# Appendix A. Resolving power, emittance and illuminated area of a sector magnet

At a first-order image behind one bend of constant radius $\rho$, a beam of initial half-width $x_0$ and half-angle $a_0$ has a momentum resolving power $R_p$ that obeys

$$2x_0a_0R_p=\frac{A}{\rho}. \tag{A1}$$

Here $A$ is the magnitude of the signed area, inside the bending field, between the central ray and the ray that starts on the axis at the angle $a_0$. The relation involves a bend, an image and three ray coordinates: position, angle and momentum offset. A uniform 90° sector between two drifts supplies these with a single $3\times3$ matrix, and for this model each side of (A1) can be found separately in closed form.

## A.1 Premises and conventions

The ions are nonrelativistic, carry a charge $q>0$ and move independently. The space charge of the beam is taken as fully compensated. There are no collisions and no electric fields between the source slit and the image, so each ion keeps the magnitude of its momentum.

The magnetic field has the uniform value $B$ inside sharp boundaries and vanishes outside them. It is parallel to the long side of the source slit, so the velocity along the slit is constant. A small inclination of a ray out of the bend plane changes its in-plane momentum in second order. The first-order problem is therefore two-dimensional, and all rays are taken to lie in the bend plane.

The central ray has momentum $p$ and bending radius $\rho=p/(qB)$. The path length along it, measured from the source slit, is $s$, and a prime denotes $d/ds$. The distance of another ray from it is $\xi(s)$, counted positive away from the centre of the bend. That ray leaves the source at the offset $x$ and the angle $a$, both positive outward, with momentum $p(1+\delta)$. To first order in these three quantities,

$$\xi(s)=C(s)\,x+S(s)\,a+D(s)\,\delta . \tag{A2}$$

At the source $C=S'=1$ and $C'=S=D=D'=0$. An image is a plane at which $S=0$ again. The value of $C$ there is the magnification $M$, and the value of $D$ is the dispersion $D_{\rm i}$.

Every ion species fills the rectangle $|x|\le x_0$, $|a|\le a_0$ uniformly. The emittance is defined as the full area of this rectangle, $\varepsilon=4x_0a_0$, with no factor of $\pi$ removed.

At an image, ions of a given $\delta$ cover a strip of width $2|M|x_0$ centred on $D_{\rm i}\delta$. Two momenta count as resolved when their strips do not overlap. The resolving power is the reciprocal of the smallest $|\delta|$ that is resolved from the reference beam:

$$R_p=\frac{|D_{\rm i}|}{2|M|x_0}. \tag{A3}$$

## A.2 Orbits in the 90° sector

Take Cartesian coordinates $(X,Y)$ in the bend plane. The field fills the quadrant $X>0$, $Y>0$ and turns the ions counterclockwise. The central ray starts at $(\rho,-L_1)$ and moves along $+Y$. It follows a quarter circle about the origin, leaves the field at $(0,\rho)$ and travels a further distance $L_2$ along $-X$ to the final plane. Both drift lengths are positive.

A general ray meets the entrance face $Y=0$ at

$$X_1=\rho+x+L_1\tan a .$$

In the field it follows a circle of radius $r=\rho(1+\delta)$. The centre of this circle lies at the distance $r$ to the left of the entrance direction $(\sin a,\cos a)$, at

$$X_c=X_1-r\cos a,\qquad Y_c=r\sin a .$$

We consider rays close enough to the central ray that the circle encloses the origin. With $g=\sqrt{r^2-X_c^2}$, the circle crosses the exit face $X=0$ at $Y_2=Y_c+g$, where its outward slope is $-X_c/g$. The offset in the final plane is then

$$\xi_{\rm f}=Y_c+g-\rho-L_2\,\frac{X_c}{g}. \tag{A4}$$

Inside the field, let $\theta$ be the polar angle about the origin, measured from the entrance face, so that $ds=\rho\,d\theta$. Solving the equation of the circle for the distance from the origin gives

$$\rho+\xi(\theta)=X_c\cos\theta+Y_c\sin\theta+\sqrt{r^2-(X_c\sin\theta-Y_c\cos\theta)^2}. \tag{A5}$$

No expansion has been made in (A4) or (A5). To first order, $X_c=x+L_1a-\rho\delta$ and $Y_c=\rho a$, and both square roots equal $\rho(1+\delta)$. Comparison of (A5) with (A2) yields the three ray functions in the field:

$$C=\cos\theta,\qquad S=L_1\cos\theta+\rho\sin\theta,\qquad D=\rho\,(1-\cos\theta). \tag{A6}$$

Their values and slopes at $\theta=\pi/2$, taken for $L_1=0$, form the matrix of the sector, which acts on the column $(\xi,\xi',\delta)$. Multiplication by the two drift matrices gives the transfer matrix from the source to the final plane:

$$T=\begin{pmatrix}1&L_2&0\\0&1&0\\0&0&1\end{pmatrix}\begin{pmatrix}0&\rho&\rho\\-1/\rho&0&1\\0&0&1\end{pmatrix}\begin{pmatrix}1&L_1&0\\0&1&0\\0&0&1\end{pmatrix}=\begin{pmatrix}-L_2/\rho&\rho-L_1L_2/\rho&\rho+L_2\\-1/\rho&-L_1/\rho&1\\0&0&1\end{pmatrix}. \tag{A7}$$

The first row of $T$ is the linear part of (A4).

## A.3 The two sides of the relation

**Resolving power.** The final plane is an image when the angle coefficient in the first row of (A7) vanishes, that is, when $L_1L_2=\rho^2$. Then

$$M=-\frac{L_2}{\rho}=-\frac{\rho}{L_1},\qquad D_{\rm i}=\rho+L_2=\frac{\rho\,(L_1+\rho)}{L_1}.$$

The factor $\rho/L_1$ is common to both and cancels in (A3):

$$R_p=\frac{L_1+\rho}{2x_0}. \tag{A8}$$

**Area.** The ray with $x=0$, $a=a_0$ and $\delta=0$ has the offset $\xi=a_0S$. Within an angle $d\theta$, the signed area between it and the central ray is $\tfrac12[(\rho+\xi)^2-\rho^2]\,d\theta$, which is $\xi\rho\,d\theta=\xi\,ds$ to first order. By (A6), $S$ is positive throughout the quadrant, and

$$A=a_0\rho\int_0^{\pi/2}(L_1\cos\theta+\rho\sin\theta)\,d\theta=a_0\rho\,(L_1+\rho). \tag{A9}$$

Equation (A8) was obtained from the image and (A9) from the path through the field. Together they give

$$2x_0a_0R_p=a_0\,(L_1+\rho)=\frac{A}{\rho},$$

which is (A1) for every object distance $L_1$ of the model.

The rays that leave the centre of the slit with $|a|\le a_0$ sweep out a fan in the field whose area is twice $A$. We call this the illuminated area $A_{\rm ill}$. In terms of the emittance, (A1) reads $\varepsilon R_p=A_{\rm ill}/\rho$: emittance times momentum resolving power equals illuminated area divided by bending radius. Since $1/\rho=qB/p$, it can also be written $2x_0(pa_0)R_p=qBA$, where $BA$ is the magnetic flux through half of the fan.

## A.4 Mass resolution, transmission and current

Ions of equal charge extracted through the same voltage $V$ have equal kinetic energy, and their momentum is $p=\sqrt{2mqV}$. An ion of mass $m+\Delta m$ therefore has

$$\delta=\sqrt{1+\frac{\Delta m}{m}}-1, \tag{A10}$$

which is half of $\Delta m/m$ to first order. The mass resolving power $R_m$, defined as $m/|\Delta m|$ for strips that just touch, is thus

$$R_m=\frac{R_p}{2},\qquad \varepsilon R_m=\frac{A}{\rho}. \tag{A11}$$

Place at the image a resolving slit of width $2|M|x_0$, which just passes the reference beam. The strip of another species has the same width and is shifted by $|D_{\rm i}\delta|$. Because it is uniformly filled, its transmitted fraction is the relative overlap

$$f=\max\left(0,\;1-|\delta|R_p\right). \tag{A12}$$

If the source slit has the length $H$ and emits the reference species with a uniform current density $j$, the beam current is $I=2x_0Hj$. Elimination of $x_0$ with (A11) gives

$$IR_m=\frac{Hj}{2a_0}\,\frac{A}{\rho}=\frac{Hj\,(L_1+\rho)}{2}. \tag{A13}$$

At fixed $j$, widening the slit raises the current and lowers the resolving power in the same ratio. Lengthening it raises the current and leaves $R_m$ unchanged, because $H$ does not enter the motion in the bend plane.

## A.5 A boron beam in numbers

The assumed parameters of the model are a radius $\rho$ = 400 mm, an object distance $L_1$ = 400 mm, a slit half-width $x_0$ = 2 mm, a half-angle $a_0$ = 0.04 rad, a slit length $H$ = 60 mm and a current density $j$ = 10 mA/cm². The reference ion is ¹¹B⁺, with a given mass of 11.00876 amu, extracted through 40 kV. The field that holds it on the central ray is $B$ = 0.239 T, and the beam current is 24 mA.

The image lies at $L_2$ = 400 mm, with $M$ = −1 and $D_{\rm i}$ = 800 mm. Its width is 4 mm. Equation (A3) gives $R_p$ = 200, so that $R_m$ = 100 and

$$2x_0a_0R_p=\varepsilon R_m$$

has the value 32 mm, the emittance being 0.320 mm rad. On the other side, (A9) gives $A$ = 128 cm², an illuminated area of 256 cm², and $A/\rho$ = 32 mm.

The table applies (A10) and (A12) to three other singly charged ions of given mass, extracted through the same voltage.

| Ion | Mass (amu) | $\delta$ (%) | Shift $D_{\rm i}\delta$ (mm) | Fraction $f$ |
|---|---|---|---|---|
| ¹⁰B⁺ | 10.01239 | −4.63 | −37.1 | 0 |
| ¹⁰BH⁺ | 11.02021 | 0.0520 | 0.416 | 0.896 |
| ¹²C⁺ | 11.99945 | 4.40 | 35.2 | 0 |

The shifts of ¹⁰B⁺ and ¹²C⁺ exceed the image width, so the resolving slit stops both ions. The shift of ¹⁰BH⁺ is smaller than the width, and most of these ions pass. Separating them requires $R_p\ge$ 1920. By (A1), at unchanged emittance and radius the area $A$ would have to grow by a factor of 9.62, to 1230 cm². At unchanged area and half-angle the slit would have to be narrowed by the same factor, and by (A13) the current would fall to 2.50 mA.

## A.6 Comparison with the unexpanded orbits

The circular orbits give the size of the terms that the first-order treatment drops. The region bounded by an orbit and the two pole faces has the area $\tfrac12\oint(X\,dY-Y\,dX)$. The faces lie on lines through the origin and contribute nothing. On the arc the integrand is $r^2d\varphi+X_c\,dY-Y_c\,dX$, where $\varphi$ is the angle about the centre of the orbit. This angle increases by $\pi/2+a+\arcsin(X_c/r)$ between the faces. Subtraction of the quarter disc under the central ray leaves the signed area

$$\mathcal A=\frac12\left[r^2\left(\frac\pi2+a+\arcsin\frac{X_c}{r}\right)+X_cY_2+Y_cX_1\right]-\frac{\pi\rho^2}{4}. \tag{A14}$$

For $x=\delta=0$ its expansion is

$$\mathcal A(a)=\rho\,(L_1+\rho)\,a+\rho\left(L_1+\frac{\rho}{2}\right)a^2+O(a^3).$$

The linear term reproduces (A9). The quadratic term cancels in the area of the full fan, $\mathcal A(a_0)-\mathcal A(-a_0)$. With the parameters of Section A.5, (A14) gives 131.9 cm² for $a=a_0$ and −124.2 cm² for $a=-a_0$. The fan covers 256.1 cm², which differs from $A_{\rm ill}$ by 0.027 %.

For the image, put $\delta=0$ and $L_1L_2=\rho^2$ in (A4). Through second order, $X_c=x+L_1a+\rho a^2/2$ and $g=\rho-(x+L_1a)^2/(2\rho)$, so that

$$\xi_{\rm f}=Mx-\frac{(x+L_1a)^2}{2\rho}-\frac{L_2a^2}{2}. \tag{A15}$$

Neither quadratic term can be positive, so both move rays toward the inside of the bend. For $x=0$ and $a=\pm a_0$ they amount to a displacement of 0.640 mm, or 16 % of the first-order image width. The unexpanded formula (A4) places these two rays at −0.680 mm and −0.603 mm.

At fixed geometry, the ratio of this displacement to the image width is proportional to $a_0^2/x_0$. The narrowed slit considered for ¹⁰BH⁺ has a first-order image width of 0.416 mm, which is smaller than the displacement. At the assumed half-angle that case lies outside the first-order premise.

## A.7 The general statement

Now allow any static magnetic system that is mirror-symmetric about the bend plane, keeping the other premises on the ions and the source. Let $h(s)$ be the curvature of the central ray. The linearised equation of motion in the bend plane is

$$\xi''+k(s)\,\xi=h(s)\,\delta . \tag{A16}$$

The focusing function $k(s)$ contains the effect of the curvature, of field gradients and of thin lenses, the last as impulses. The functions $C$ and $S$ solve the homogeneous equation, and $D$ solves $D''+kD=h$. The sector model is the case $h=1/\rho$, $k=1/\rho^2$ in the field and $h=k=0$ in the drifts, with the solutions (A6).

The function $k$ drops out of two combinations:

$$(CS'-C'S)'=0,\qquad (SD'-S'D)'=S\,(h-kD)+kSD=hS .$$

Integration from the source, with the initial values of Section A.1, gives

$$CS'-C'S=1,\qquad SD'-S'D=\int_0^s hS\,d\tilde s . \tag{A17}$$

At an image $S=0$ and $C=M$, so the first equation gives $S'=1/M$. The second then becomes

$$-\frac{D_{\rm i}}{M}=\int hS\,ds,\qquad\text{whence}\qquad 2x_0R_p=\left|\int hS\,ds\right|, \tag{A18}$$

with the integral running from the source to the image. For one bend of constant radius, $h$ equals $1/\rho$ in the bend and zero elsewhere. Multiplying (A18) by $a_0$ and identifying $A=a_0\left|\int_{\rm bend}S\,ds\right|$ proves (A1) for any bend angle and any $k(s)$.

The model shows each step of this proof explicitly. From (A6),

$$SD'-S'D=L_1\sin\theta+\rho\,(1-\cos\theta),$$

which is the area accumulated up to the angle $\theta$, divided by $a_0\rho$. It grows from zero at the entrance to $L_1+\rho$ at the exit and stays constant along the second drift. At the image it equals $-D_{\rm i}/M$, in agreement with (A8).

Two consequences follow from (A18). Elements behind the bend, where $h=0$, leave $R_p$ unchanged provided that they form an image. Elements ahead of the bend change $R_p$ through their effect on $S$ inside it.

## A.8 Lenses at the pole faces

Both consequences can be checked in closed form by adding a thin lens at each face of the sector. A lens of dimensionless strength $t$ changes the slope by $t\xi/\rho$, so that positive $t$ defocuses. A pole face rotated through an angle $\beta$, in the sense that shortens the field path of an outer ray by $\xi\tan\beta$, removes the deflection $\xi\tan\beta/\rho$ and is such a lens with $t=\tan\beta$.

Let the strengths be $t_1$ at the entrance and $t_2$ at the exit, and define

$$u=\rho+L_1t_1,\qquad w=L_1-t_2u .$$

In the field, $S=L_1\cos\theta+u\sin\theta$, while $D$ is unchanged because it vanishes at the entrance. Just behind the exit lens, $S=u$, $S'=-w/\rho$, $D=\rho$ and $D'=1+t_2$. For $u/w>0$ an image forms behind the magnet, with

$$L_2=\frac{\rho u}{w},\qquad M=-\frac{\rho}{w},\qquad D_{\rm i}=\frac{\rho\,(L_1+u)}{w}. \tag{A19}$$

Equation (A3) and the integral of $S$ over the bend now give

$$R_p=\frac{|L_1+u|}{2x_0},\qquad A=a_0\rho\,|L_1+u| . \tag{A20}$$

These satisfy (A1), and neither contains $t_2$. The table evaluates them for five assumed arrangements, with $\rho$, $x_0$ and $a_0$ as in Section A.5.

| $L_1/\rho$ | $t_1$ | $t_2$ | $L_2$ (mm) | $M$ | $D_{\rm i}$ (mm) | $R_p$ | $A/\rho$ (mm) |
|---|---|---|---|---|---|---|---|
| 1 | 0 | 0 | 400 | −1 | 800 | 200 | 32 |
| 2 | 0 | 0 | 200 | −0.500 | 600 | 300 | 48 |
| 1 | 0 | 0.5 | 800 | −2 | 1600 | 200 | 32 |
| 1 | 0.5 | 0 | 600 | −1 | 1000 | 250 | 40 |
| 1 | −2 | −2 | 400 | 1 | 0 | 0 | 0 |

The second arrangement has a smaller dispersion than the first but a higher resolving power, because its longer object distance widens the fan in the field. In the third, the exit lens doubles both dispersion and magnification and leaves $R_p$ unchanged. In the fourth, the same lens placed at the entrance enlarges the area and raises $R_p$ in proportion.

The fifth arrangement shows why the area must be counted with its sign. There $S=\rho(\cos\theta-\sin\theta)$, and the ray crosses the central ray halfway through the bend. The two lobes each have the area $(\sqrt2-1)a_0\rho^2$, or 26.5 cm², and have opposite signs. They cancel, and the image has no dispersion. The identification of twice $A$ with the area swept by the fan thus holds under the condition that $S$ keeps one sign in the bend.

Only the fifth arrangement has a ray that changes sides, as the plot of the offset $\xi=a_0S$ against $\theta$ shows for $\rho$ = 400 mm and $a_0$ = 0.04 rad. The signed area under each curve is $A/\rho=2x_0a_0R_p$, which vanishes for that ray and equals 48 mm for the second arrangement and 40 mm for the fourth. The first and third share one curve, with $A/\rho$ = 32 mm, because the exit lens does not alter the path in the field.

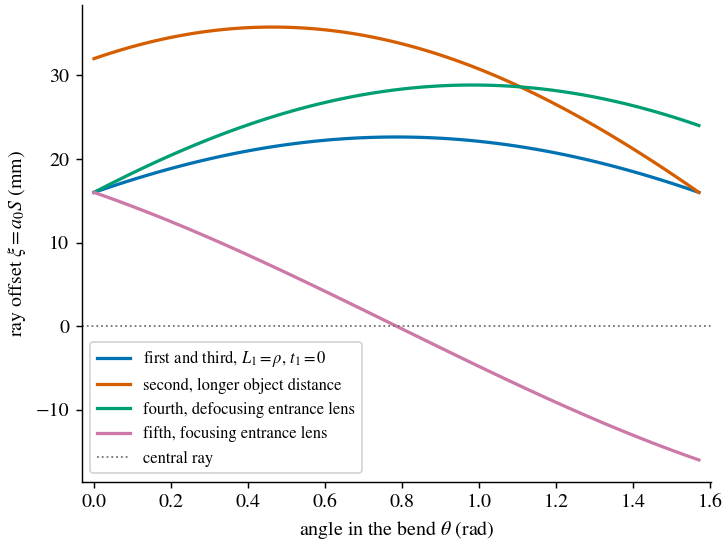

## A.9 The limit set by the pole width

Suppose that the fan from the centre of the slit must stay within $|\xi|\le b$ in the field. For a bend through the angle $\Theta$, the integral that defines $A$ is then at most $b\rho\Theta$, and (A11) gives

$$\varepsilon R_m\le b\,\Theta . \tag{A21}$$

For a 90° bend this bound is $\pi b/2$.

The uniform sector has a lower ceiling. For $u\ge0$, the maximum of $S$ in the quadrant is $\sqrt{L_1^2+u^2}$, reached at $\tan\theta=u/L_1$. The identity $2(L_1^2+u^2)-(L_1+u)^2=(L_1-u)^2$ and (A20) then give

$$\varepsilon R_m\le b\sqrt{2}, \tag{A22}$$

with equality when $u=L_1$ and the fan fills the available width. For $u<0$, the quantity $|L_1+u|$ does not exceed the larger of $L_1$ and $|u|$. These are the values of $|S|$ at the two faces, so $\varepsilon R_m\le b$ and (A22) holds again.

The best uniform 90° sector therefore reaches the fraction $2\sqrt2/\pi$ = 0.900 of the general bound. The boron example has $u=L_1=\rho$ and attains this optimum: its fan has a greatest half-width of $b$ = 22.6 mm, and $b\sqrt{2}$ = 32 mm equals its product of emittance and mass resolving power.